The V(+) fraction of a negative-U vacancy: one orbital, one mode

1. Premises and notation

The silicon vacancy is modelled as a centre with three charge states, V(++), V(+) and V(0), which hold n = 0, 1 and 2 electrons. The premises are these.

(P1) Vacancies are dilute and do not interact. Each is in equilibrium with an electron reservoir at temperature T and Fermi level μ; k is Boltzmann's constant.
(P2) Charge state n consists of gₙ degenerate copies of one vibrational ladder. The ladder is the same for all n, and its lowest level, with the lattice relaxed, lies at Eₙ.
(P3) Eₙ and gₙ do not depend on μ or T. Electron energies and μ are measured from the valence band edge.
(P4) μ is a free variable that runs over all real values.

Let fₙ be the fraction of all vacancies that hold n electrons. An energy common to the three states cancels from fₙ, so we set E₀ = 0.

The transition levels are ε₁ = E₁ − E₀ for the first electron and ε₂ = E₂ − E₁ for the second. Their difference is the effective correlation energy,

U_eff = ε₂ − ε₁ = E₀ + E₂ − 2E₁.  (1)

This is the energy change in the reaction V(+) + V(+) → V(++) + V(0). Negative U means U_eff < 0: the reaction releases energy, and the second level lies below the first.

By (P1) the grand canonical distribution applies:

wₙ = gₙ z exp[−(Eₙ − nμ)/(kT)],  fₙ = wₙ/(w₀ + w₁ + w₂).  (2)

Here z is the partition function of the ladder, counted from its lowest level. By (P2) it cancels from fₙ. The task is to find the largest value of f₁ as μ varies.

2. The smallest model

One spatial orbital with spin is enough to hold 0, 1 or 2 electrons. Give it the energy ε and a repulsion U > 0 for double occupation. With nothing else, (1) gives U_eff = U > 0. To allow a negative value, add one harmonic mode of frequency ω, coupled linearly to the occupation with strength γ:

H = εn + U n↑n↓ + ħω b†b − γn(b + b†).  (3)

Here n↑ and n↓ are the occupations of the two spin states, n = n↑ + n↓, and [b, b†] = 1. The zero-point energy is common to all states and is left out.

H commutes with n↑ and n↓, so each electronic state can be solved separately. The four states are the empty orbital, spin up, spin down and the filled orbital. Hence

(g₀, g₁, g₂) = (1, 2, 1).

In each of them n is a number and n↑n↓ = n(n − 1)/2. Shift the oscillator by defining a = b − γn/(ħω), which keeps [a, a†] = 1. Then

ħω a†a = ħω b†b − γn(b + b†) + γ²n²/(ħω).

With the relaxation energy E_p = γ²/(ħω), the Hamiltonian becomes H = Eₙ + ħω a†a, where

Eₙ = εn + U n(n − 1)/2 − E_p n².  (4)

The spectrum is Eₙ + νħω with ν = 0, 1, 2, … The coupling displaces the oscillator and leaves its spacing unchanged. The model therefore obeys (P2), with z = 1/[1 − exp(−ħω/(kT))].

From (4), E₀ = 0, E₁ = ε − E_p and E₂ = 2ε + U − 4E_p. Thus

ε₁ = ε − E_p,  ε₂ = ε + U − 3E_p,  U_eff = U − 2E_p.  (5)

The relaxation energy grows as n². Two electrons on one vacancy gain 4E_p, while two electrons on separate vacancies gain 2E_p in total. The model has negative U when the extra gain 2E_p exceeds the repulsion U.

3. Populations of the model

Measure the Fermi level from the midpoint of the two levels:

μ* = (ε₁ + ε₂)/2 = ε + U/2 − 2E_p,  x = (μ − μ*)/(kT).

Since E₂ = 2μ* and E₁ = μ* − U_eff/2, the weights (2) are

w₀ = z,  w₁ = 2z exp[U_eff/(2kT)] exp(x),  w₂ = z exp(2x).

Divide by w₁ and write A = exp[−U_eff/(2kT)]:

w₀ : w₁ : w₂ = (A/2) exp(−x) : 1 : (A/2) exp(x).  (6)

Normalising gives

f₁ = 1/(1 + A cosh x),  f₀ = (A/2) exp(−x) f₁,  f₂ = (A/2) exp(x) f₁.  (7)

Because cosh x ≥ 1, with equality at x = 0, f₁ peaks at μ = μ*. The peak height is

f_max = 1/{1 + exp[−U_eff/(2kT)]} = ½{1 + tanh[U_eff/(4kT)]}.  (8)

Lowering μ from μ* converts V(+) into V(++), and raising it converts V(+) into V(0). The four parameters ε, U, ħω and γ enter the height through the single combination U − 2γ²/(ħω). A change of ε moves the peak without changing its height.

4. The general statement

Now let gₙ and Eₙ be arbitrary, subject to (P1)–(P4). In the combination w₀w₂/w₁² the Fermi level cancels:

f₀f₂/f₁² = w₀w₂/w₁² = (g₀g₂/g₁²) exp[−U_eff/(kT)].  (9)

This is the law of mass action for V(+) + V(+) → V(++) + V(0). From (√w₀ − √w₂)² ≥ 0 it follows that w₀ + w₂ ≥ 2√(w₀w₂), so

1/f₁ = 1 + (w₀ + w₂)/w₁ ≥ 1 + 2√(w₀w₂)/w₁.

Insert (9). For every Fermi level,

f₁ ≤ f_max = 1/{1 + [2√(g₀g₂)/g₁] exp[−U_eff/(2kT)]}.  (10)

Equality requires w₀ = w₂, which by (2) occurs at

μ* = (ε₁ + ε₂)/2 + (kT/2) ln(g₀/g₂).  (11)

Generalise the definition of A to

A = C exp[−U_eff/(2kT)],  C = 2√(g₀g₂)/g₁,

so that f_max = 1/(1 + A). With x measured from the μ* of (11), w₂/w₀ = exp(2x), while (9) reads w₀w₂/w₁² = A²/4. These two relations reproduce (6), so (7) holds in the general case too.

Comparison with the model. The degeneracies (1, 2, 1) give C = 1 and ln(g₀/g₂) = 0. Then (10) reduces to (8), and (11) to the midpoint. The one-orbital model thus has the full functional form of the general result and reaches the bound. Other degeneracies multiply A by C and, if g₀ ≠ g₂, shift the peak.

Two extensions follow from the same proof. Further charge states, such as V(−), add positive terms to the denominator of f₁, so (10) still holds, as a strict inequality. Restricting μ to an interval also preserves (10), and the three-state system reaches the bound if that interval contains μ*.

To show the effect of degeneracy we carry two cases with the same Eₙ.

Case I is the model (3), with (g₀, g₁, g₂) = (1, 2, 1) and C = 1.

Case II assumes that V(++) is undistorted and that V(+) and V(0) each have three equivalent orientations of the distortion. With spin, (g₀, g₁, g₂) = (1, 6, 3) and C = 1/√3. The peak lies (kT/2) ln 3 below the midpoint.

5. Temperature dependence for U_eff < 0

Here A = C exp[|U_eff|/(2kT)] rises steadily on cooling, so f_max falls steadily.

High temperature. As kT/|U_eff| → ∞, f_max → 1/(1 + C), a value set by the degeneracies. Whenever kT > |U_eff| the exponent is below ½, and

1/[1 + C exp(½)] < f_max < 1/(1 + C).  (12)

In case I the peak then lies between 0.378 and ½. Expansion of (8) gives

f_max = ½ + U_eff/(8kT) − (1/384)[U_eff/(kT)]³ + …  (13)

Low temperature. Since 1/(1 + A) < 1/A,

f_max < 1/A = [g₁/(2√(g₀g₂))] exp[−|U_eff|/(2kT)].  (14)

The ratio of 1/A to f_max is 1 + 1/A, which tends to 1 as T → 0. The V(+) fraction therefore becomes exponentially small on cooling, at every Fermi level. In this limit the activation energy of the peak height f_max is |U_eff|/2, because turning one V(++) and one V(0) into two V(+) costs |U_eff|, half of it for each V(+).

Solving (10) for T, the peak equals a chosen fraction p < 1/(1 + C) at

T_p = |U_eff|/{2k ln[(1 − p)/(Cp)]}.  (15)

6. When V(+) is the most abundant state

By (2), w₁ > w₀ for μ > μ₁ and w₁ > w₂ for μ < μ₂, where

μ₁ = ε₁ − kT ln(g₁/g₀),  μ₂ = ε₂ + kT ln(g₁/g₂).

V(+) outnumbers each of the other states in the window μ₁ < μ < μ₂. Its width is

μ₂ − μ₁ = U_eff + kT ln[g₁²/(g₀g₂)] = 2kT ln(2/A).  (16)

The window exists when A < 2, that is, when f_max > 1/3. For U_eff < 0 and g₁² > g₀g₂ it closes on cooling at

T_x = |U_eff|/{k ln[g₁²/(g₀g₂)]}.  (17)

The logarithm is ln 4 in case I and ln 12 in case II. Above T_x the entropy of the degenerate V(+) state outweighs the energy released by the reaction, and μ₁ < μ₂ although ε₁ > ε₂.

The mean occupation follows from (7):

⟨n⟩ = 1 + f₂ − f₀ = 1 + A sinh x/(1 + A cosh x).  (18)

At the peak ⟨n⟩ = 1, with slope d⟨n⟩/dμ = (1 − f_max)/(kT). As A → ∞, ⟨n⟩ → 1 + tanh x. In this limit the vacancy takes up two electrons in one step, and ⟨n⟩ = 1 describes an equal mixture of V(++) and V(0).

7. Numbers

Assume the model parameters ε = 0.25 eV, U = 0.10 eV, ħω = 0.04 eV and γ = 0.06 eV. All results below belong to this model vacancy. Equations (4) and (5) give

E_p = 0.090 eV,  ε₁ = 0.16 eV,  ε₂ = 0.080 eV,  U_eff = −0.080 eV.

Take a temperature of 1000 °C, or T = 1273.15 K. Then kT = 0.110 eV, which is 1.37 times |U_eff|, so (12) applies.

In case I, A = 1.44 and f_max = 0.410, reached at μ* = 0.120 eV. The first two terms of (13) give 0.409. Equation (7) gives these populations:

μ (eV) | f₀, V(++) | f₁, V(+) | f₂, V(0)
0.04 | 0.526 | 0.352 | 0.122
0.12 | 0.295 | 0.410 | 0.295
0.20 | 0.122 | 0.352 | 0.526
0.50 | 0.001 | 0.042 | 0.957

The first and third rows lie symmetrically about μ*, so they share f₁ and exchange f₀ and f₂. V(+) is the most abundant state from μ₁ = 0.0840 eV to μ₂ = 0.156 eV, despite the negative U_eff.

The result can be checked without the oscillator shift. Diagonalise (3) for each n in the lowest 60 eigenstates of b†b, sum the Boltzmann factors of the eigenvalues, and maximise f₁ over μ. This gives a peak of 0.410 at μ = 0.120 eV, in agreement with the closed form.

In case II, A = 0.831 and f_max = 0.546, reached at μ* = 0.0597 eV. With the same energies, more than half of the vacancies are now V(+) at the peak.

On cooling, (10) and (14) give:

T (K) | f_max, case I | 1/A, case I | f_max, case II
1273 | 0.410 | 0.694 | 0.546
600 | 0.316 | 0.461 | 0.444
300 | 0.175 | 0.213 | 0.269
150 | 0.0433 | 0.0453 | 0.0727
75 | 0.00205 | 0.00205 | 0.00354

In case I the exponential form 1/A exceeds f_max by a factor of 1.69 in the first row and by a factor of 1.002 in the last.

The window (16) closes at T_x = 670 K in case I and at 374 K in case II. At 300 K, therefore, no Fermi level makes V(+) the most abundant state in either case. At this temperature μ* is 0.120 eV in case I and 0.106 eV in case II. Both lie inside the silicon band gap of 1.12 eV (compiled value at 300 K, Wing 2021), so a Fermi level in the gap reaches the tabulated bound.

The peak V(+) fraction falls steadily on cooling in both cases, as the curves of (10) against T at fixed U_eff = −0.080 eV show, with case II always above case I. Each crosses 1/3 at its own T_x, below which no Fermi level makes V(+) the most abundant state. The exponential form 1/A, drawn for case I, merges with f_max at low temperature but lies well above it at high temperature, where f_max levels off towards ½.

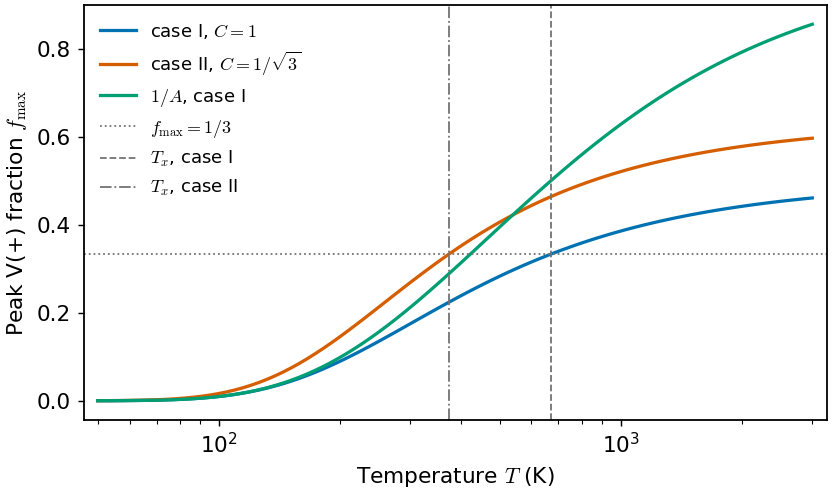

By (15), the V(+) fraction is less than p = 0.01 at every Fermi level once T is below 101 K in case I, or below 90.2 K in case II.